# What fixes the strength of thermal field noise on a magnetic moment?

**Student:** You add a random field to the Gilbert equation and then tell me how strong it must be. That looks like a fitted constant. Why can't I choose it?

**Lecturer:** Because you also want thermal equilibrium. First the premises. A uniformly magnetised body has volume $V$, magnetisation $M_s$ of constant length and moment $\mu=M_sV$. Its direction is the unit vector $\mathbf m$, and its energy is a smooth function $E(\mathbf m)$. Fields are in tesla, $\gamma>0$, $\alpha>0$ and the temperature $T>0$ is constant. With $\nabla$ the gradient on the unit sphere, the effective field is $\mathbf B=-\nabla E/\mu$. A radial part of the field would drop out of every cross product below. The equation of motion is

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times(\mathbf B+\mathbf b)+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

The random field $\mathbf b$ is Gaussian, has zero mean, and is white and isotropic:

$$\langle b_i(t)b_j(t')\rangle=2D\,\delta_{ij}\,\delta(t-t').$$

The strength $D$ is unknown. The equation is read in the Stratonovich sense: white noise is the limit of smooth noise with a short, symmetric correlation, so the ordinary chain rule holds.

## Solving for the velocity

**Student:** The velocity stands on both sides. How do I see what the noise does?

**Lecturer:** Take the scalar product with $\mathbf m$. Both terms on the right vanish, so $\mathbf m\cdot\dot{\mathbf m}=0$ and hence $\mathbf m\times(\mathbf m\times\dot{\mathbf m})=-\dot{\mathbf m}$. Now take $\mathbf m\times$ the equation, writing $\mathbf H=\mathbf B+\mathbf b$:

$$\mathbf m\times\dot{\mathbf m}=-\gamma\,\mathbf m\times(\mathbf m\times\mathbf H)-\alpha\dot{\mathbf m}.$$

Insert this in the last term of the original equation and collect $\dot{\mathbf m}$:

$$\dot{\mathbf m}=-\gamma'\left[\mathbf m\times\mathbf H+\alpha\,\mathbf m\times(\mathbf m\times\mathbf H)\right],\qquad \gamma'=\frac{\gamma}{1+\alpha^2}.$$

This is linear in $\mathbf H$, so it splits into a drift and a noise part, $\dot{\mathbf m}=\mathbf A+\sum_a b_a\mathbf G_a$. With Cartesian unit vectors $\mathbf e_a$,

$$\mathbf G_a=-\gamma'\left[\mathbf m\times\mathbf e_a+\alpha\,\mathbf m\times(\mathbf m\times\mathbf e_a)\right].$$

For the drift, $\mathbf B=-\nabla E/\mu$ is tangential, so $\mathbf m\times(\mathbf m\times\nabla E)=-\nabla E$ and

$$\mathbf A=\frac{\gamma'}{\mu}\left[\mathbf m\times\nabla E-\alpha\nabla E\right].$$

The first term circulates along lines of constant energy. The second goes downhill.

## From trajectories to a probability density

**Student:** The noise is multiplied by functions of $\mathbf m$. Surely that creates an extra drift?

**Lecturer:** It can, so we keep track of it. Take any smooth function $f(\mathbf m)$. The chain rule gives

$$\frac{df}{dt}=\mathbf A\cdot\nabla f+\sum_a b_a\,\mathbf G_a\cdot\nabla f.$$

Integrate over a short time $\Delta t$. In the noise term, $\mathbf G_a\cdot\nabla f$ itself changes during the interval, so apply the same rule to it once more. Averaging at fixed starting point leaves the drift and the double integral

$$\sum_{a,b}\int_0^{\Delta t}\!ds\int_0^{s}\!ds'\,\langle b_a(s)b_b(s')\rangle\;\mathbf G_b\cdot\nabla(\mathbf G_a\cdot\nabla f).$$

The delta function sits at the end of the inner interval. Since the correlation is symmetric, half its weight counts, and $2D$ becomes $D$.

**Student:** And the further iterations?

**Lecturer:** For Gaussian noise, averages of an odd number of factors $b$ vanish and even ones reduce to products of pairs. Each pair costs one factor $\Delta t$, and so does each drift factor. Every remaining term is therefore of order $\Delta t^2$. Dividing by $\Delta t$ and letting it go to zero,

$$\frac{d\langle f\rangle}{dt}=\left\langle \mathbf A\cdot\nabla f+D\sum_a\mathbf G_a\cdot\nabla(\mathbf G_a\cdot\nabla f)\right\rangle.$$

Let $P(\mathbf m,t)$ be the probability per unit solid angle. The sphere has no boundary, so $\int P\,\mathbf G\cdot\nabla h\,d\Omega=-\int h\,\nabla\cdot(P\mathbf G)\,d\Omega$. Use this once for the drift and twice for the noise. Since $f$ is arbitrary,

$$\frac{\partial P}{\partial t}=-\nabla\cdot(\mathbf AP)+D\sum_a\nabla\cdot\left[\mathbf G_a\,\nabla\cdot(\mathbf G_aP)\right].$$

**Student:** That double divergence is where my extra drift hides.

**Lecturer:** Then expand the inner one: $\nabla\cdot(\mathbf G_aP)=\mathbf G_a\cdot\nabla P+P\,\nabla\cdot\mathbf G_a$. Your drift is the part with $\nabla\cdot\mathbf G_a$. The field $\mathbf m\times\mathbf e_a$ is a rigid rotation and has no divergence. The other field is $\mathbf m\times(\mathbf m\times\mathbf e_a)=-\nabla m_a$. Since $\nabla^2m_a=-2m_a$, its divergence is $2m_a$. Hence $\nabla\cdot\mathbf G_a=-2\alpha\gamma' m_a$, and the sum we need is

$$\sum_a\mathbf G_a\,\nabla\cdot\mathbf G_a=-2\alpha\gamma'\sum_a m_a\mathbf G_a=0.$$

The last step holds because $\sum_a m_a\mathbf G_a$ is the same linear expression with $\mathbf e_a$ replaced by $\mathbf m$, and $\mathbf m\times\mathbf m=0$.

**Student:** So each component has an extra piece, but together they cancel. What survives?

**Lecturer:** The sum $\sum_a\mathbf G_a(\mathbf G_a\cdot\nabla P)$. In the tangent plane, $\mathbf m\times$ is a quarter turn, which I call $J$, with $J^2=-1$ and $J^{T}=-J$. The noise acts through $-\gamma'(J+\alpha J^2)$, so its covariance contains

$$\gamma'^2(J-\alpha)(J-\alpha)^{T}=\gamma'^2(J-\alpha)(-J-\alpha)=\gamma'^2(1+\alpha^2).$$

The cross terms cancel and the result is isotropic. Therefore

$$\frac{\partial P}{\partial t}=-\nabla\cdot(\mathbf AP)+\kappa\nabla^2P,\qquad \kappa=\gamma'^2(1+\alpha^2)D=\frac{\gamma^2D}{1+\alpha^2}.$$

## Demanding the Boltzmann distribution

**Student:** So far $D$ is still free.

**Lecturer:** Now it loses its freedom. Write the equation as $\partial P/\partial t=-\nabla\cdot\mathbf J_P$ with current $\mathbf J_P=\mathbf AP-\kappa\nabla P$. Insert $P_B=e^{-E/k_BT}/Z$, for which $\nabla P_B=-P_B\nabla E/k_BT$:

$$\mathbf J_P=\frac{\gamma'}{\mu}P_B\,\mathbf m\times\nabla E+c\,P_B\nabla E,\qquad c=\frac{\kappa}{k_BT}-\frac{\alpha\gamma'}{\mu}.$$

**Student:** The first term is not zero. Your equilibrium has a current in it!

**Lecturer:** It has a circulating current, and stationarity asks for zero divergence. Since $P_B\nabla E=-k_BT\,\nabla P_B$, that term is proportional to $\mathbf m\times\nabla P_B$. In polar angles, for any smooth $g$, the vector $\mathbf m\times\nabla g$ has components $-(\sin\theta)^{-1}\partial_\phi g$ along $\theta$ and $\partial_\theta g$ along $\phi$. Its divergence is

$$\frac{1}{\sin\theta}\left(-\partial_\theta\partial_\phi g+\partial_\phi\partial_\theta g\right)=0.$$

So $P_B$ is stationary if and only if $c\,\nabla\cdot(P_B\nabla E)=0$ everywhere.

**Student:** Perhaps the divergence vanishes and $c$ doesn't.

**Lecturer:** Multiply by $E$ and integrate over the sphere by parts:

$$-c\int P_B\,|\nabla E|^2\,d\Omega=0.$$

If $E$ is not constant, the integral is positive, so $c=0$. If $E$ is constant, the uniform density is stationary for every $D$, and you learn nothing. For a non-constant energy, $c=0$ reads

$$\frac{\gamma^2D}{1+\alpha^2}=\frac{\alpha\gamma k_BT}{(1+\alpha^2)\mu}.$$

The factors $1+\alpha^2$ cancel, leaving

$$D=\frac{\alpha k_BT}{\gamma M_sV},\qquad \langle b_i(t)b_j(t')\rangle=\frac{2\alpha k_BT}{\gamma M_sV}\,\delta_{ij}\,\delta(t-t').$$

This is Brown's fluctuation-dissipation relation. Within the class of isotropic white noise we assumed, the condition is necessary and sufficient. The value of $D$ does not depend on the form of $E$, so I use the same $D$ for constant energy too.

## The time scale

**Student:** Then how long does the moment remember its direction?

**Lecturer:** Define $\tau_N=1/(2\kappa)$. With the $D$ just found,

$$\tau_N=\frac{(1+\alpha^2)M_sV}{2\alpha\gamma k_BT}.$$

Because $c=0$ also means $\alpha\gamma'/\mu=1/(2\tau_Nk_BT)$, the Fokker-Planck equation becomes

$$\frac{\partial P}{\partial t}=-\frac{\gamma'}{\mu}\nabla\cdot(P\,\mathbf m\times\nabla E)+\frac{1}{2\tau_N}\left[\nabla^2P+\frac{1}{k_BT}\nabla\cdot(P\nabla E)\right].$$

For constant $E$ the terms with $\nabla E$ vanish and free diffusion remains. The spherical harmonics satisfy $\nabla^2Y_{lm}=-l(l+1)Y_{lm}$, so the amplitude of each decays as $e^{-\Gamma_lt}$ with

$$\Gamma_l=\frac{l(l+1)}{2\tau_N}.$$

**Student:** Why the 2 in the definition, then?

**Lecturer:** The mean direction $\langle\mathbf m\rangle$ involves $l=1$, and $\Gamma_1=1/\tau_N$. So $\tau_N$ is the decay time of the mean moment. The $l=2$ part decays three times as fast.

## A read sensor

**Student:** Show me this in a permalloy read sensor. There the energy is certainly not constant.

**Lecturer:** Take a model free layer at 300 K. Its assumed parameters are $M_s=$ 8 × 10⁵ A/m, lateral sizes 50 nm and 40 nm, thickness 4 nm, $\alpha=$ 0.02, and $\gamma=g\mu_B/\hbar$ with $g=$ 2. An assumed bias field $B_0=$ 50 mT points along $x$ in the plane. The film normal is $z$, with an assumed demagnetising field $-B_dm_z$ along it, where $B_d=\mu_0M_s$. The model output follows $m_y$.

To first order in $m_y$, $m_z$ and $\mathbf b$, the Gilbert equation gives

$$\dot m_y=-\gamma[(B_0+B_d)m_z-b_z]-\alpha\dot m_z,\qquad \dot m_z=\gamma[B_0m_y-b_y]+\alpha\dot m_y.$$

Use $e^{i\omega t}$, $u=\omega/(\gamma B_0)$ and $r=1+B_d/B_0$. Solving the two equations,

$$m_y=\frac{iu\,b_z+(r+i\alpha u)\,b_y}{B_0\left[r-(1+\alpha^2)u^2+i\alpha(1+r)u\right]}.$$

A correlation $2D\,\delta(t-t')$ has the one-sided spectral density $4D$ per hertz. The components $b_y$ and $b_z$ are independent, so their contributions add:

$$S_y=\frac{4D}{B_0^2}F(u),\qquad F(u)=\frac{(1+\alpha^2)u^2+r^2}{[r-(1+\alpha^2)u^2]^2+[\alpha(1+r)u]^2}.$$

**Student:** I want proof that this $D$ gives the right total noise.

**Lecturer:** Call the denominator of $F$ $N(u)$. The standard integrals are

$$\int_0^\infty\frac{du}{N}=\frac{\pi}{2\alpha(1+r)r},\qquad \int_0^\infty\frac{u^2\,du}{N}=\frac{\pi}{2(1+\alpha^2)\alpha(1+r)}.$$

They give $\int_0^\infty F\,du=\pi/(2\alpha)$. A frequency step is $\gamma B_0\,du/(2\pi)$, so

$$\langle m_y^2\rangle=\frac{4D}{B_0^2}\,\frac{\gamma B_0}{2\pi}\,\frac{\pi}{2\alpha}=\frac{\gamma D}{\alpha B_0}=\frac{k_BT}{\mu B_0}.$$

To second order the energy is a constant plus $\tfrac12\mu[B_0m_y^2+(B_0+B_d)m_z^2]$, and its Boltzmann average gives the same variance.

The spectral density $S_y$ is plotted around the resonance for $\alpha=$ 0.02 and $\alpha=$ 0.1, with the layer's dimensions and $M_s$, $T=$ 300 K and $B_0=$ 50 mT held fixed. Stronger damping lowers and broadens the peak but raises the noise on both sides of it. Integrated over all frequencies, both spectra give the same variance $k_BT/(\mu B_0)$.

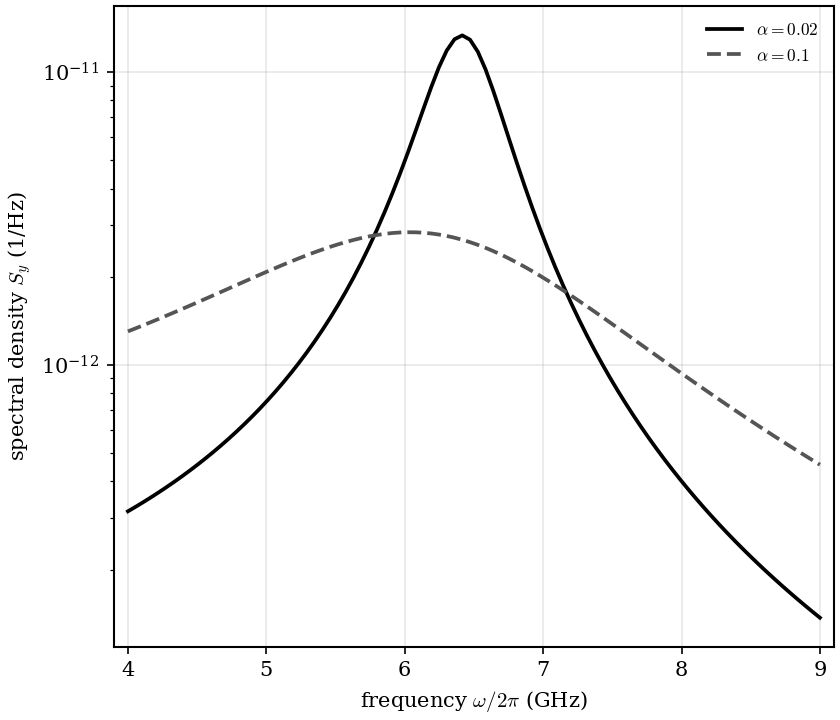

**Student:** And the numbers?

**Lecturer:** Over a band from zero to 100 MHz, the mean of $F$ is 1 to within 1 %, so I set $F=1$ there. The results for the model layer are:

| Quantity | Value |
|---|---|
| rms thermal field along $y$ in the band, $\sqrt{4D\,\Delta f}$ | 0.172 mT |
| rms $m_y$ in the band, $\sqrt{4D\,\Delta f}/B_0$ | 0.00343 |
| rms $m_y$ over all frequencies, $\sqrt{k_BT/(\mu B_0)}$ | 0.114 |
| free-diffusion time $\tau_N$ | 220 ns |

The last row is the memory time the same moment would have if its energy were constant. In the biased sensor, it sets the diffusion coefficient $1/(2\tau_N)$.